In a $GW$ calculation, a self-energy computed on the imaginary axis can be continued to real energies through a fitted model. Take an invented test case with a known answer, $\Sigma(z)=\sum_j r_j/(z-p_j)$, with all $r_j>0$ and poles $p_j=-30,-18,-12,14,26$ eV. A model $M(z)$ with two real poles $b_1<b_2$ and positive residues matches $\Sigma$ exactly at $i\omega_1$ and $i\omega_2$.

For a bare level $\varepsilon$, the exact energy obeys $E=\varepsilon+\Sigma(E)$. The model gives $E'=\varepsilon+M(E')$, taking the root between $b_1$ and $b_2$. The curves show the error for three sample pairs, listed in no particular order.

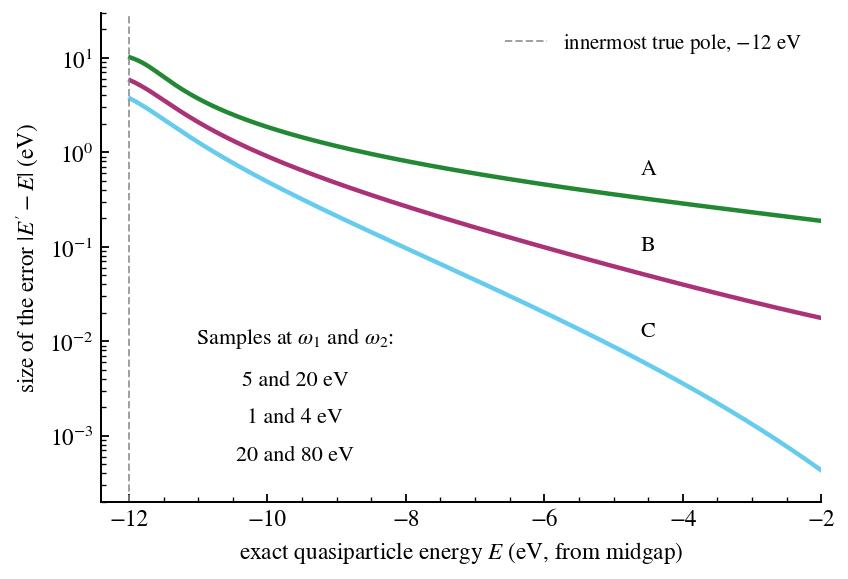

**Exercise**

(a) Find $b_1$ for each curve.

(b) Assign the sample pairs to the curves.

**Solution**

(a) Use the left ends. As $E\to-12$ eV from above, $\Sigma(E)\to+\infty$, so $\varepsilon=E-\Sigma(E)\to-\infty$. The model equation then needs $M(E')\to+\infty$, which between the model poles happens only at $b_1$. Hence $E'\to b_1$, and the error tends to $|b_1+12\text{ eV}|$.

The curves end near 10, 6 and 4 eV for A, B and C. Poles above $-12$ eV would lie near $-2$, $-6$ and $-8$ eV. Since $E'>b_1$, the errors at $E=-10$ eV would then exceed about 8, 4 and 2 eV; all three curves run well below that. So $b_1\approx-22$, $-18$ and $-16$ eV.

(b) With $Q(z)=(z-b_1)(z-b_2)$, the matching conditions reduce to

$$\sum_j w_jQ(p_j)=\sum_j w_jp_jQ(p_j)=0,\qquad w_j=\frac{r_j}{(p_j^2+\omega_1^2)(p_j^2+\omega_2^2)}.$$

The model poles are therefore the two Gauss quadrature nodes of the true poles weighted by $w_j$. Per unit residue, the pole at $-12$ eV outweighs the one at $-30$ eV by

| Samples (eV) | Ratio |
|---|---|
| 1 and 4 | 36 |
| 5 and 20 | 13 |
| 20 and 80 | 2.7 |

Low frequencies favour the inner poles and draw $b_1$ inward. Thus C is 1 and 4 eV, B is 5 and 20 eV, and A is 20 and 80 eV. The sampling frequencies decide which true poles the model represents best.